# Negative microcanonical heat capacity of a classical electron bound to a donor

## Question

An electron in germanium is modelled as a classical particle of isotropic effective mass $m$, attracted by a fixed donor ion at the origin. Its energy is

$$H=K+U,\qquad K=\frac{p^2}{2{m}},\qquad U=-\frac{A}{r^s},\qquad A>0,\quad 0<s<2 .$$

The Coulomb case is $s=1$ with $A=e^2/(4\pi\varepsilon_0\varepsilon)$, where $\varepsilon$ is the static dielectric constant. The electron is isolated and bound, with $E<0$. Write $w=|E|=-E$ and let $k$ be the Boltzmann constant.

(a) Prove the virial theorem for this electron and express $E$ through the mean kinetic energy.
(b) Relate the mean kinetic energy to the microcanonical temperature.
(c) Find the heat capacity and confirm it from the phase-space volume.
(d) Extend the result to $N$ particles.
(e) Show that no canonical family has this heat capacity.
(f) Examine the canonical weight of the Coulomb-bound electron.
(g) Evaluate the Coulomb case for germanium.

**Conventions.** The zero of energy is the electron at rest at infinite distance. The microcanonical entropy is the volume entropy $S=k\ln\Phi(E)$, where $\Phi(E)$ is the phase-space volume with $H\le E$, divided by $h^3$. The temperature follows from $1/T=dS/dE$, and the heat capacity is $C=dE/dT$ at fixed $A$, $s$ and $m$. A bar denotes a time average, and angle brackets denote an ensemble average.

## Solution

### (a) Virial theorem

**The motion is bounded.** Since $K\ge 0$, the energy equation requires $A/r^s\ge w$, so

$$r\le R=\left(\frac{A}{w}\right)^{1/s}.$$

Let the angular momentum $L$ be nonzero. Then

$$E\ \ge\ \frac{L^2}{2mr^2}-\frac{A}{r^s}.$$

Because $s<2$, the right-hand side tends to $+\infty$ as $r\to0$. The distance $r$ therefore has a positive lower bound on the orbit. It follows that $K=E+A/r^s$ is bounded, and so is the momentum.

**The time derivative.** Define $G=\mathbf r\cdot\mathbf p$. Hamilton's equations give

$$\frac{dG}{dt}=\frac{\mathbf p\cdot\mathbf p}{m}-\mathbf r\cdot\nabla U=\frac{p^2}{m}-r\frac{dU}{dr}.$$

For the power law,

$$r\frac{dU}{dr}=r\,\frac{sA}{r^{s+1}}=\frac{sA}{r^s}=-sU,$$

and hence $dG/dt=p^2/m+sU$.

**The average.** Averaging over a time $\tau$ gives

$$\frac{G(\tau)-G(0)}{\tau}=\frac1\tau\int_0^\tau\left(\frac{p^2}{m}+sU\right)dt .$$

Since $G$ is bounded, the left-hand side vanishes as $\tau\to\infty$. With $K=p^2/(2{m})$ this gives

$$2{\bar K}+s\bar U=0 .$$

Energy conservation gives $E=\bar K+\bar U$. Inserting $\bar U=-2{\bar K}/s$ yields

$$\boxed{E=\bar K\left(1-\frac2s\right)}$$

The bracket is negative for $0<s<2$, in agreement with $E<0$.

**From time average to ensemble average.** The result fixes $\bar K$ by $E$ alone, so every orbit with $L\ne0$ on the energy shell has the same $\bar K$. The orbits with $L=0$ have zero weight in the microcanonical measure. This measure is invariant under the motion, and for $s<2$ both its total weight and the integral of $K$ over the shell are finite. Birkhoff's theorem then states that the shell average of $K$ equals the shell average of $\bar K$. Therefore

$$\langle K\rangle=\bar K=\frac{E}{1-2/s}.$$

Ergodicity on the shell is not needed for this step.

### (b) Kinetic energy and temperature

At fixed position, the condition $H\le E$ selects a momentum sphere of radius $\sqrt{2{m}(E-U)}$. Hence

$$\Phi(E)=\frac{1}{h^3}\int_{r\le R}d^3r\;\frac{4\pi}{3}(2{m})^{3/2}(E-U)^{3/2}.$$

The density of states is $\omega=d\Phi/dE$. The integrand vanishes at $r=R$, so the moving boundary contributes nothing:

$$\omega(E)=\frac{1}{h^3}\int_{r\le R}d^3r\;2\pi(2{m})^{3/2}(E-U)^{1/2}.$$

At each position on the energy shell the kinetic energy is $E-U$. The integrand of $\omega$ is the weight of that position, so

$$\langle K\rangle=\frac{1}{\omega h^3}\int_{r\le R}d^3r\;2\pi(2{m})^{3/2}(E-U)^{3/2}.$$

This integrand is $3/2$ times the integrand of $\Phi$, because $2\pi=\tfrac32\cdot\tfrac{4\pi}{3}$. Therefore

$$\langle K\rangle=\frac32\,\frac{\Phi}{\omega}.$$

The entropy convention gives $1/T=k\,\omega/\Phi$, that is, $kT=\Phi/\omega$. Consequently

$$\boxed{\langle K\rangle=\frac32kT}$$

This holds for the single electron, with no limit of large particle number.

### (c) Heat capacity

Combining (a) and (b),

$$E(T)=\frac32kT\left(1-\frac2s\right),$$

and differentiation gives

$$\boxed{C=\frac{dE}{dT}=\frac{3k}{2}\left(1-\frac2s\right)<0\qquad(0<s<2)}$$

For the Coulomb attraction, $s=1$,

$$E=-\frac32kT,\qquad C=-\frac32k .$$

The sign follows from the energy balance. When $E$ rises by $\delta E$, the mean kinetic energy falls by $\delta E$ and the mean potential energy rises by twice that amount. The added energy and the lost kinetic energy both go into potential energy.

**Confirmation from the phase-space volume.** Substitute $r=Rx$ in $\Phi$. Since $A/r^s=w\,x^{-s}$,

$$\Phi=\frac{16\pi^2}{3h^3}(2{m})^{3/2}A^{3/s}\,I_s\;w^{3/2-3/s},\qquad I_s=\int_0^1x^2\left(x^{-s}-1\right)^{3/2}dx .$$

Near $x=0$ the integrand behaves as $x^{2-3s/2}$, which is integrable for $s<2$. Define

$$\nu=\frac3s-\frac32>0,$$

so that $\Phi\propto w^{-\nu}$. Since $dw/dE=-1$,

$$\frac1{kT}=\frac{d\ln\Phi}{dE}=\frac{\nu}{w}.$$

Hence $E=-w=-\nu kT$ and $C=-\nu k$, which is the boxed result.

For $s=1$ the integral is

$$I_1=\int_0^1x^{1/2}(1-x)^{3/2}dx=\frac{\Gamma(3/2)\,\Gamma(5/2)}{\Gamma(4)}=\frac{\pi}{16},$$

and therefore

$$\Phi=\frac{\pi^3}{3h^3}(2{m})^{3/2}A^3\,w^{-3/2}.$$

The mass enters as a prefactor of $\Phi$ and drops out of $T(E)$ and $C$.

**Role of the entropy convention.** If the entropy were defined as $k\ln\omega$ up to a constant, the relation $\omega\propto w^{-\nu-1}$ would give $C=-(\nu+1)k$. For $s=1$ this is $-5k/2$. The sign is the same in both conventions, but the value $-3k/2$ belongs to the volume entropy.

### (d) Extension to $N$ particles

Let $N$ particles have a total potential energy $U_N$ that is homogeneous of degree $-s$ in all coordinates together. Assume that their positions and momenta remain bounded and that $U_N$ is differentiable along the motion. Euler's theorem gives

$$\sum_i\mathbf r_i\cdot\nabla_iU_N=-sU_N .$$

With $G_N=\sum_i\mathbf r_i\cdot\mathbf p_i$, the argument of part (a) gives $2{\bar K_N}+s\bar U_N=0$ and

$$E_N=\bar K_N\left(1-\frac2s\right).$$

Define the kinetic temperature by $\bar K_N=\tfrac32NkT$. Along a family of such motions, labelled by their energy,

$$\boxed{C_N=\frac{3Nk}{2}\left(1-\frac2s\right)}$$

For $s=1$ this is $-3Nk/2$. For $N=1$ the kinetic temperature coincides with the entropy temperature by part (b).

### (e) Canonical heat capacity

Consider any system with a density of states $\omega_c(E)\ge0$ that does not depend on temperature. Let

$$Z(\beta)=\int\omega_c(E)\,e^{-\beta E}\,dE,\qquad\beta=\frac1{kT},$$

be finite on an open interval of $\beta$. Inside this interval the integral may be differentiated under the integral sign. The first derivative gives

$$\langle E\rangle=-\frac{d\ln Z}{d\beta},$$

and the second gives

$$\frac{d\langle E\rangle}{d\beta}=-\frac{d^2\ln Z}{d\beta^2}=-\left(\langle E^2\rangle-\langle E\rangle^2\right).$$

Since $d\beta/dT=-1/(kT^2)$,

$$\boxed{C_{\rm can}=\frac{\langle E^2\rangle-\langle E\rangle^2}{kT^2}\ \ge\ 0}$$

Suppose that a canonical family reproduced $E(T)=-\nu kT$ on an interval of temperature. Its heat capacity would be $-\nu k<0$, which contradicts the inequality. No canonical family therefore corresponds to the microcanonical relation of part (c).

### (f) Canonical weight of the Coulomb-bound electron

**The unrestricted partition function diverges.** For $s=1$, part (c) gives $\omega\propto w^{-5/2}$. The bound states contribute

$$Z_{\rm bound}\propto\int_0^\infty w^{-5/2}e^{\beta w}\,dw .$$

The integrand grows without bound as $w\to\infty$, so the integral is infinite. The unbound states add a nonnegative contribution and cannot remove the divergence. The point-charge model thus has no canonical state at any positive temperature.

**A restricted model has a canonical state of a different kind.** Allow only the energies $w_1\le w\le w_2$, with $0<w_1<w_2$ finite. The partition function is then finite, and part (e) applies. The logarithm of the canonical energy density is, up to a constant,

$$f(w)=-\frac52\ln w+\beta w .$$

Its derivatives are

$$f'(w)=-\frac{5}{2w}+\beta,\qquad f''(w)=\frac{5}{2w^2}>0 .$$

The stationary point $w_*=5/(2\beta)$ is a minimum of the weight. Since $f$ is convex, its maximum on the allowed interval lies at an edge. The canonical distribution therefore has no interior peak at which it could stand in for a single energy shell.

### (g) Numerical illustration: donor electron in germanium

**Data.** The static dielectric constant of germanium is $\varepsilon=$ 16.2 (compiled value at 300 K, Ioffe Institute). The model uses it as a fixed constant. Two energy shells are specified by the radii of their circular orbits, $r_1=$ 20 nm and $r_2=$ 25 nm.

**Energies.** On a circular orbit of speed $v$, the force equation $mv^2/r=A/r^2$ gives $K=A/(2r)$. With $U=-A/r$,

$$E=-\frac{A}{2r}=-\frac{e^2}{8\pi\varepsilon_0\varepsilon\,r}.$$

This yields $E_1=$ −2.22 meV and $E_2=$ −1.78 meV.

**Microcanonical temperatures.** From $T=-2E/(3k)$, the two shells have $T_1=$ 17.2 K and $T_2=$ 13.8 K. Supplying 0.444 meV to the isolated electron lowers its temperature by 3.44 K. The heat capacity is

$$C=\frac{E_2-E_1}{T_2-T_1}=-\frac32k,$$

which equals −0.129 meV/K.

**Canonical comparison.** Restrict the same electron to binding energies between the assumed limits $w_1=$ 1 meV and $w_2=$ 4 meV, and couple it to a heat bath. With $\beta=1/(kT)$, its mean energy is

$$\langle E\rangle=-\frac{\displaystyle\int_{w_1}^{w_2}w^{-3/2}e^{\beta w}\,dw}{\displaystyle\int_{w_1}^{w_2}w^{-5/2}e^{\beta w}\,dw}.$$

Evaluation at the two temperatures gives:

| Temperature | Microcanonical energy | Canonical mean energy |
|---|---|---|
| 17.2 K | −2.22 meV | −2.15 meV |
| 13.8 K | −1.78 meV | −2.29 meV |

Between the first row and the second, the temperature falls. The microcanonical energy rises, while the canonical mean energy falls. At $T_1$ the energy variance of the restricted model gives $C_{\rm can}=$ 0.0310 meV/K, or 0.360 $k$, against $-\tfrac32k$ for the isolated electron.

The temperature $T$ is varied in the figure, which shows the microcanonical energy $E=-\tfrac32kT$ and the canonical mean energy $\langle E\rangle$, the latter with the limits fixed at $w_1=$ 1 meV and $w_2=$ 4 meV. The microcanonical line falls with rising temperature and passes through the two shells, while the canonical curve rises. The two curves cross, so the ensembles can agree in energy at one temperature, but their slopes there have opposite signs.

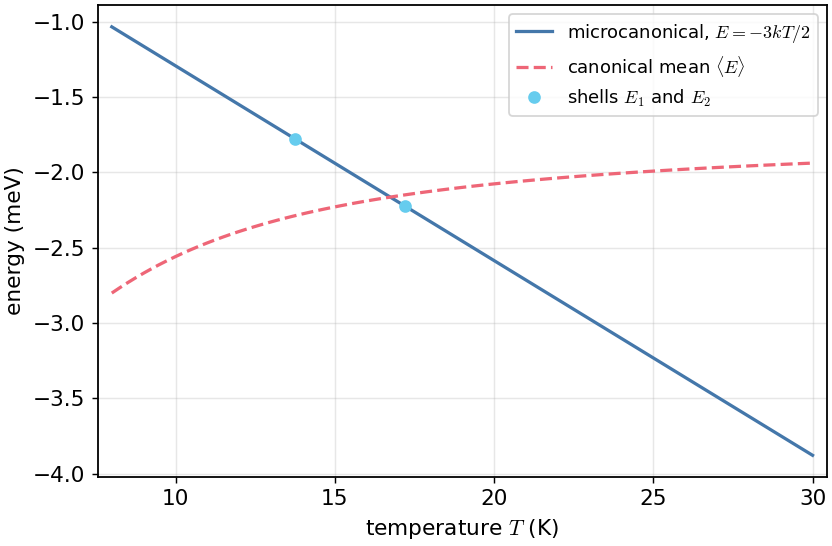

**Final result.** For the classical Coulomb-bound electron, $E=-\tfrac32kT$ and $C=-\tfrac32k$ in the microcanonical ensemble, whereas every canonical family with a finite partition function has $C_{\rm can}\ge0$.